# Vibrational isotope shift of a band and absolute numbering

## Conventions

- A diatomic has a lower electronic state (double prime) and an upper one (prime). Setting: the Swan band system of $^{12}\mathrm{C}_2$ and $^{12}\mathrm{C}^{13}\mathrm{C}$.
- $\mu$ is the reduced mass of the light isotopologue, $\mu_i$ that of the heavy one. Quantities with index $i$ belong to the heavy one.
$$\rho=\sqrt{\mu/\mu_i},\qquad 0<\rho<1 .$$
- $\nu$ is the wavenumber of a band origin: the difference of two vibronic term values, with rotational and fine-structure terms removed.
- $u=v+\tfrac12$, and vibrational terms are measured from the potential minimum:
$$G(v)=\omega_e u-\omega_e x_e u^2 .$$
- $\nu_e$ is the difference of the two potential minima divided by $hc$. It is called the system origin here. Then
$$\nu=\nu_e+G'(v')-G''(v'').$$
- Both isotopologues share the same potential curves (Born–Oppenheimer approximation). Hence $\nu_e$ is common to both.
- The isotope shift $\Delta$ compares bands with equal $v'$ and equal $v''$, light minus heavy.

**Result.**
$$\boxed{\;\Delta=\nu-\nu_i=(1-\rho)\left[\omega_e'u'-\omega_e''u''\right]-(1-\rho^2)\left[\omega_ex_e'u'^2-\omega_ex_e''u''^2\right]\;}$$
All constants on the right are those of the light isotopologue.

## Derivation I: scaling of the classical action

**Step 1: separate the mass.** Let $y$ be the displacement from equilibrium and $V(y)$ the potential of one electronic state, with $V(0)=0$. The semiclassical quantum condition for a single well is
$$\oint p\,dy=2\pi\hbar u,\qquad p=\sqrt{2\mu(E-V)} .$$
The mass factors out:
$$\sqrt{\mu}\,\sigma(E)=2\pi\hbar u,\qquad \sigma(E)=2\int_{y_-}^{y_+}\sqrt{2E-2V(y)}\,dy .$$
The function $\sigma$ depends on the potential alone. It increases with $E$, so it can be inverted, and $E$ is a function of the single variable
$$w=\frac{\hbar u}{\sqrt\mu}.$$

**Step 2: expand the action.** Let $V$ be analytic with $V''(0)=k>0$. Define $s$ by $V=s^2/2$, with the sign of $y$. Near the minimum $s$ is an analytic function of $y$ with nonzero slope, so
$$y(s)=y_1s+y_2s^2+y_3s^3+\dots,\qquad y_1=k^{-1/2}.$$
Put $s=\sqrt{2E}\sin\theta$:
$$\sigma(E)=4E\int_{-\pi/2}^{\pi/2}\cos^2\theta\;\frac{dy}{ds}\bigg|_{s=\sqrt{2E}\sin\theta}d\theta .$$
Insert $dy/ds=y_1+2y_2s+3y_3s^2+\dots$. The term in $y_2$ is odd in $\theta$ and vanishes. The other two need
$$\int_{-\pi/2}^{\pi/2}\cos^2\theta\,d\theta=\frac{\pi}{2},\qquad \int_{-\pi/2}^{\pi/2}\cos^2\theta\sin^2\theta\,d\theta=\frac{\pi}{8}.$$
Therefore
$$\sigma(E)=2\pi y_1E+3\pi y_3E^2+O(E^3).$$

**Step 3: invert.** The quantum condition becomes
$$y_1E+\tfrac32y_3E^2+O(E^3)=w .$$
The first approximation is $E=w/y_1$. Inserting it in the quadratic term gives
$$E=\frac{w}{y_1}-\frac{3y_3}{2y_1^3}w^2+O(w^3).$$
Drop the terms from $w^3$ on and compare with $E=hc\,G(v)$:
$$hc\,\omega_e=\hbar\sqrt{\frac{k}{\mu}},\qquad hc\,\omega_ex_e=\frac32\,y_3k^{3/2}\,\frac{\hbar^2}{\mu}.$$

**Step 4: change the isotope.** $k$ and $y_3$ belong to the potential and stay fixed. Hence
$$\omega_{e,i}=\rho\,\omega_e,\qquad (\omega_ex_e)_i=\rho^2\,\omega_ex_e$$
in each electronic state.

**Step 5: subtract the bands.** The heavy band lies at
$$\nu_i=\nu_e+\rho\left(\omega_e'u'-\omega_e''u''\right)-\rho^2\left(\omega_ex_e'u'^2-\omega_ex_e''u''^2\right).$$
Subtracting this from $\nu$ cancels $\nu_e$ and leaves the boxed result.

## Derivation II: factorised Morse Hamiltonian

This route solves the Schrödinger equation for a specified potential. It uses neither the action nor an expansion in $u$.

**Step 1: dimensionless form.** Take in each electronic state
$$V(y)=D\left(1-e^{-ay}\right)^2,\qquad x=ay,\qquad \lambda=\frac{\sqrt{2\mu D}}{\hbar a},$$
with $x$ on the whole real line. Then $H=\dfrac{\hbar^2a^2}{2\mu}\,\mathcal H$ with
$$\mathcal H=-\frac{d^2}{dx^2}+\lambda^2\left(1-e^{-x}\right)^2 .$$

**Step 2: factorise.** For real $b$ define
$$A_b=\frac{d}{dx}+b-\lambda e^{-x},\qquad A_b^\dagger=-\frac{d}{dx}+b-\lambda e^{-x}.$$
Multiplying out in the two orders gives
$$A_b^\dagger A_b=b^2+h_b,\qquad A_bA_b^\dagger=b^2+h_{b-1},$$
$$h_b=-\frac{d^2}{dx^2}-(2b+1)\lambda e^{-x}+\lambda^2e^{-2x}.$$
Expanding the square in $\mathcal H$ shows that
$$\mathcal H=\lambda^2+h_{b_0},\qquad b_0=\lambda-\tfrac12 .$$

**Step 3: descend the ladder.** The potential in $h_b$ tends to zero for $x\to\infty$, so bound states have negative eigenvalues of $h_b$.

- For $b>0$ the equation $A_b\psi=0$ has the normalisable solution
$$\psi=\exp\left(-bx-\lambda e^{-x}\right).$$
It is the ground state, because $A_b^\dagger A_b\ge0$. Its eigenvalue of $h_b$ is $-b^2$.
- $A_b$ maps every other bound state of $h_b$ to a bound state of $h_{b-1}$ with the same eigenvalue, and $A_b^\dagger$ maps back. The equation $A_b^\dagger\chi=0$ gives $\chi=\exp(bx+\lambda e^{-x})$, which is not normalisable, so $h_{b-1}$ has no additional state.
- For $b\le0$,
$$h_b-h_0=-2b\lambda e^{-x}\ge0,\qquad h_0=A_0^\dagger A_0\ge0 .$$
Hence $h_b$ has no bound state, and the ladder ends.

The bound eigenvalues of $h_{b_0}$ are therefore $-(b_0-v)^2$ for $v=0,1,\dots$ with $v<b_0$. Since $b_0-v=\lambda-u$,
$$\mathcal E_v=\lambda^2-(\lambda-u)^2=2\lambda u-u^2 .$$

**Step 4: restore the units.**
$$E_v=\hbar a\sqrt{\frac{2D}{\mu}}\;u-\frac{\hbar^2a^2}{2\mu}\,u^2 .$$
The two coefficients are $hc\,\omega_e$ and $hc\,\omega_ex_e$.

**Step 5: subtract within each electronic state.** $D$ and $a$ are common to both isotopologues. Because $\mu_i>\mu$, $\lambda$ is larger for the heavy one, so each level $v$ of the light molecule also exists in the heavy one. The level difference is
$$E_v-E_{v,i}=\hbar a\sqrt{2D}\,u\left(\frac1{\sqrt\mu}-\frac1{\sqrt{\mu_i}}\right)-\frac{\hbar^2a^2u^2}{2}\left(\frac1\mu-\frac1{\mu_i}\right).$$
Take $1/\sqrt\mu$ and $1/\mu$ out of the brackets and divide by $hc$:
$$G(v)-G_i(v)=(1-\rho)\,\omega_eu-(1-\rho^2)\,\omega_ex_eu^2 .$$
The upper state has its own $D',a'$ and the lower state its own $D'',a''$. The upper-state difference minus the lower-state difference is the boxed result.

**Agreement of the routes.** For the Morse well $s=\sqrt{2D}(1-e^{-ay})$, so
$$y=-\frac1a\ln\left(1-\frac{s}{\sqrt{2D}}\right),\qquad y_3=\frac{1}{3a(2D)^{3/2}},\qquad k=2Da^2 .$$
Derivation I then gives $hc\,\omega_ex_e=\hbar^2a^2/(2\mu)$, the coefficient of Derivation II.

## What each route assumes

**Both routes**

- The potential curves and $\nu_e$ do not depend on the nuclear masses.
- Each electronic state has its own one-dimensional vibrational equation; coupling between electronic states is left out.
- The compared wavenumbers are band origins with the same pair $(v',v'')$.

**Derivation I**

- The semiclassical quantum condition with $v+\tfrac12$ holds.
- The potential is a single well up to the energy considered and analytic at a minimum with $k>0$. Its shape is otherwise free.
- The expansion of $E$ in $\hbar u/\sqrt\mu$ is cut after the second power.

**Derivation II**

- Both potentials are Morse functions, with parameters that may differ between the states.
- The coordinate runs over the whole real line.
- The levels are bound: $v<\lambda-\tfrac12$ in each state of the light isotopologue.
- No semiclassical condition and no truncation enters.

## Sign of the shift

Write
$$X=\omega_ex_e'u'^2-\omega_ex_e''u''^2 .$$
Since $\omega_e'u'-\omega_e''u''=\nu-\nu_e+X$ and $1-\rho^2=(1-\rho)(1+\rho)$,
$$\Delta=(1-\rho)\left[(\nu-\nu_e)-\rho X\right].$$
The shift changes sign at $\nu=\nu_e+\rho X$. In the harmonic case, $X=0$, this point is the system origin $\nu_e$. The harmonic 0–0 band lies at $\nu_e+\tfrac12(\omega_e'-\omega_e'')$, so it differs from the system origin unless $\omega_e'=\omega_e''$.

For the 0–0 band $u'=u''=\tfrac12$:
$$\Delta_{00}=\frac{1-\rho}{2}\left(\omega_e'-\omega_e''\right)-\frac{1-\rho^2}{4}\left(\omega_ex_e'-\omega_ex_e''\right).$$
This is the isotopic change of the upper zero-point energy minus that of the lower one. It vanishes if and only if
$$\omega_e'-\omega_e''=\tfrac12(1+\rho)\left(\omega_ex_e'-\omega_ex_e''\right).$$

**Model of the Swan-band pair.** The given atomic masses are 12 amu and 13.00335 amu. They yield $\mu=$ 6.0000 amu, $\mu_i=$ 6.2408 amu and $\rho=$ 0.98052. The spectroscopic constants of the light isotopologue are assumed:

| State | $\omega_e$ / cm$^{-1}$ (assumed) | $\omega_ex_e$ / cm$^{-1}$ (assumed) |
|---|---:|---:|
| upper | 1800 | 16 |
| lower | 1650 | 12 |

The following shifts are those of this model:

| $v'$–$v''$ | $\nu-\nu_e$ / cm$^{-1}$ | $\rho X$ / cm$^{-1}$ | $\Delta$ / cm$^{-1}$ |
|---|---:|---:|---:|
| 0–0 | 74.0 | 1.0 | 1.42 |
| 1–0 | 1842.0 | 32.4 | 35.25 |
| 0–1 | -1552.0 | -22.6 | -29.79 |
| 1–1 | 216.0 | 8.8 | 4.04 |

The 0–0, 1–0 and 1–1 bands of the light isotopologue lie at higher wavenumber than their heavy partners. The 0–1 band lies at lower wavenumber.

## Absolute numbering of the upper state

**Why one isotopologue does not suffice.** Take a progression from a known $v''$ to consecutive upper levels $v'=k+n$, $n=0,1,2,\dots$, with $k$ unknown. The light origins $\nu_n$ form a quadratic polynomial in $n$. This is also a quadratic polynomial in $n+k+\tfrac12$ for every $k$, with other values of $\omega_e'$ and $\nu_e$. The light origins alone therefore leave $k$ open.

**Constants for a trial $k$.** Let $g=\nu_1-\nu_0$. From
$$G'(k+1)-G'(k)=\omega_e'-2\omega_ex_e'(k+1)$$
follow
$$\omega_ex_e'=-\tfrac12\left(\nu_2-2\nu_1+\nu_0\right),\qquad \omega_e'(k)=g+2\omega_ex_e'(k+1).$$
The anharmonic constant does not depend on $k$; the harmonic one does.

**Predicted shift of the first band.**
$$P(k)=(1-\rho)\left[\omega_e'(k)\left(k+\tfrac12\right)-\omega_e''u''\right]-(1-\rho^2)\left[\omega_ex_e'\left(k+\tfrac12\right)^2-\omega_ex_e''u''^2\right].$$
Raising $k$ by one while keeping the measured $g$ and $\omega_ex_e'$ gives
$$P(k+1)-P(k)=(1-\rho)\left[g+2(1-\rho)\,\omega_ex_e'\,k+(3-2\rho)\,\omega_ex_e'\right].$$
For $\rho<1$, $g>0$, $\omega_ex_e'>0$ and $k\ge0$ the first and last terms in the bracket are positive and the middle one is not negative. $P(k)$ increases strictly, so at most one $k$ reproduces a given shift. This fixes the absolute value of $v'$.

**Worked case.** The lower state is that of the model, with $v''=0$. Made-up readings of three consecutive light origins are 22978, 24682 and 26354 cm$^{-1}$. The made-up isotope shift of the first is 67.8 cm$^{-1}$, with an uncertainty of 0.5 cm$^{-1}$. The origins give $g=$ 1704 cm$^{-1}$ and $\omega_ex_e'=$ 16.0 cm$^{-1}$.

| Trial $k$ | $\omega_e'(k)$ / cm$^{-1}$ | $P(k)$ / cm$^{-1}$ | $P(k)$ minus reading / cm$^{-1}$ |
|---:|---:|---:|---:|
| 0 | 1736 | 0.80 | -67.00 |
| 1 | 1768 | 34.32 | -33.48 |
| 2 | 1800 | 67.85 | 0.05 |
| 3 | 1832 | 101.39 | 33.59 |

The trial $k=2$ agrees with the reading within its uncertainty. The trials $k=1$ and $k=3$ do not, and by the monotonic increase of $P$ neither does any smaller or larger $k$. The three upper levels are $v'=2,3,4$.

$k$ is varied from 0 to 3 in the plot of the predicted shift $P(k)$, with $\rho=$ 0.98052, $g=$ 1704 cm$^{-1}$, $\omega_ex_e'=$ 16.0 cm$^{-1}$ and the lower-state constants of the model held fixed. Only integer $k$, marked by points, are possible numberings; the curve continues the same formula between them. The points climb in nearly equal steps, and only the one at $k=2$ falls on the horizontal line of the reading, 67.8 cm$^{-1}$.

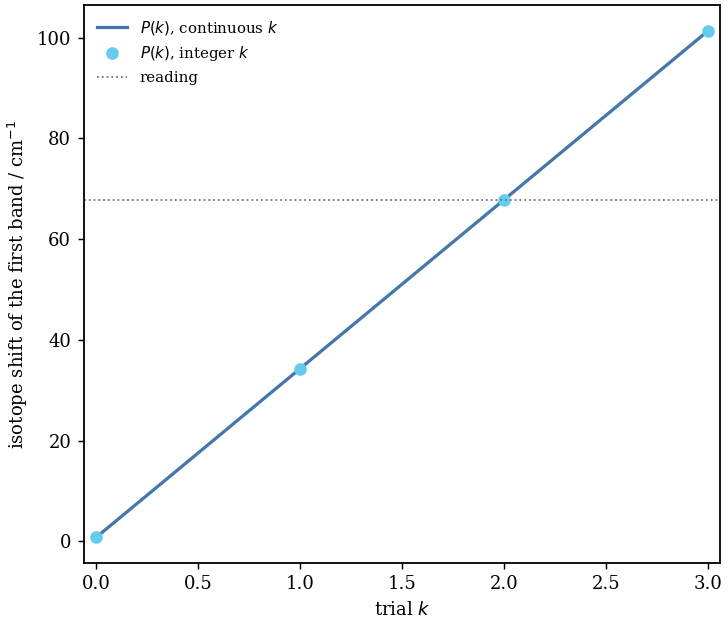

